**Question.** In a model of the square NiO₂ planes of La₂NiO₄, a small polaron hops between Ni-centred sites. How does its Hall mobility $\mu_H$ respond if $T$, $E_a$, $J$ or a diagonal transfer $t'$ alone is changed?

**Premises.** The edge matrix element is $-J$. Site distortions $x_i$ are independent, classical and slow, hopping is nonadiabatic, $B$ is weak, and $kT\ll E_a/6$. Assumed parameters: $E_a=$ 0.6 eV, $J=$ 20 meV, and at first $t'=0$. The starting temperature is 300 K.

**On "order $J^4$".** The shortest path enclosing flux has four links. Its phase is $\Phi=eBa^2/\hbar$, with $a$ the site spacing. A rate term odd in $B$ carries $\sin\Phi$ and needs an imaginary part. One of the two energy denominators supplies it as $-i\pi\delta$; the other stays real. Start, end and one intermediate site therefore coincide, and the fourth is virtual.

**On the energies.** With the carrier on site $j$,
$$U=2E_a\sum_i x_i^2-4E_a x_j .$$
Coincidence of $n$ sites is cheapest at $x=1/n$ and costs $2E_a(1-1/n)$: $E_a$ for two, $4E_a/3$ for three. At the triple coincidence the undistorted fourth site lies $\Delta=4E_a/3$ higher. It provides a diagonal link $-J^2/\Delta$. At equal enclosed flux, this replaces a direct link of size $J$ by one $3J/(4E_a)=$ 0.0250 times as large.

**On cancellation.** From a given site, the odd term raises the rate to one partner (displacement $\mathbf s$) and lowers that to the other ($\mathbf s'$) equally. A force $\mathbf F$ multiplies both changes by $1+\mathbf F\cdot(\mathbf s+\mathbf s')/3kT$. Summing $(\mathbf s-\mathbf s')_y(\mathbf s+\mathbf s')_x$ over the three triples in each of the four adjoining plaquettes gives $-12a^2$, so the transverse drift survives.

**On the prefactor.** Gaussian averages give the coincidence densities
$$P_2=\frac{e^{-E_a/kT}}{4\sqrt{\pi E_a kT}},\qquad P_3=\frac{e^{-4E_a/3kT}}{8\pi\sqrt3\,E_a kT}.$$
The Hall mobility is the odd part divided by the ordinary conductivity and $B$. With a lattice number $C$,
$$\mu_H=C\,\frac{ea^2}{\hbar}\frac{J^2}{\Delta}\frac{P_3}{P_2}\propto\frac{J^2}{E_a^{3/2}(kT)^{1/2}}\,e^{-E_a/3kT}.$$

**Predict first.**

- *Warmer:* $d\ln\mu_H/d\ln T=E_a/3kT-1/2$ is positive here, so $\mu_H$ rises.
- *Larger $E_a$:* triple coincidences become rarer and the virtual site higher, so $\mu_H$ falls.
- *Larger $J$:* four links against two leave $J^2$, so $\mu_H$ rises.
- *Positive $t'$:* it opposes the virtual link $-J^2/\Delta$, so $\mu_H$ falls and can change sign.

**On the diagonal.** The direct triangle encloses half the flux. The odd part is proportional to $t'\sin(\Phi/2)-(J^2/\Delta)\sin\Phi$, so weak $B$ gives
$$\frac{\mu_H(t')}{\mu_H(0)}=1-\frac{t'\Delta}{2J^2}.$$
This is the leading order in $J/E_a$ for $t'$ comparable to $J^2/\Delta$; diagonal hops then change the ordinary conductivity by the relative amount $2t'^2/J^2$, which is of second order. The zero lies at $t'=$ 1.00 meV.

**Then calculate.**

| Single change | $\mu_H$ is multiplied by |
|---|---|
| $T$ to 330 K | 1.93 |
| $E_a$ to 0.66 eV | 0.400 |
| $J$ to 22 meV | 1.21 |
| $t'$ to 1.5 meV | −0.500 |

The last factor is negative: this diagonal transfer reverses the Hall sign.

For equal relative changes, $E_a$ alters $\mu_H$ most, $T$ somewhat less and $J$ least; only the curve for $E_a$ falls. Each curve varies one parameter about the starting point $E_a=$ 0.6 eV, $T=$ 300 K and $J=$ 20 meV, with the other two held fixed and $t'=0$.

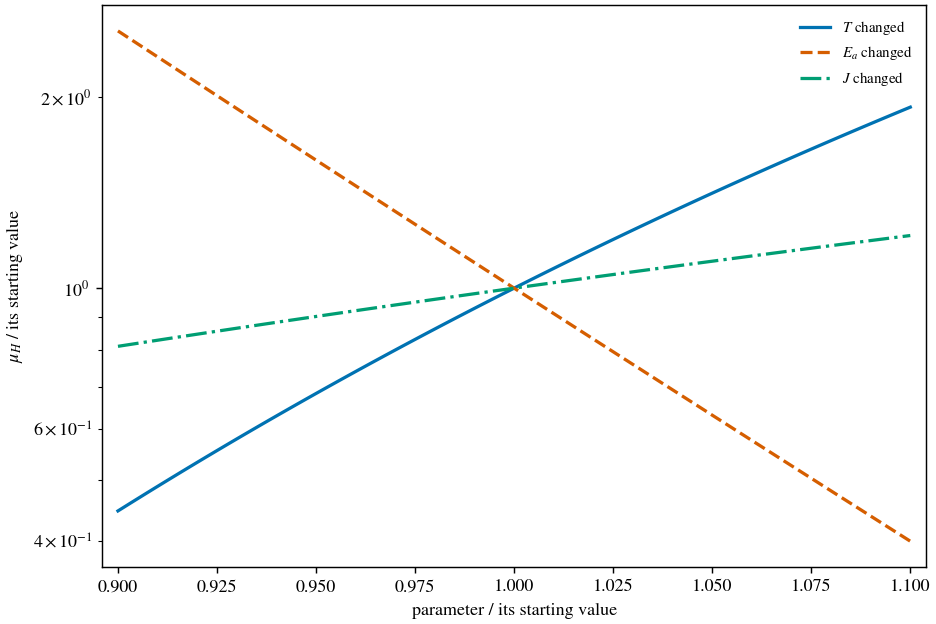

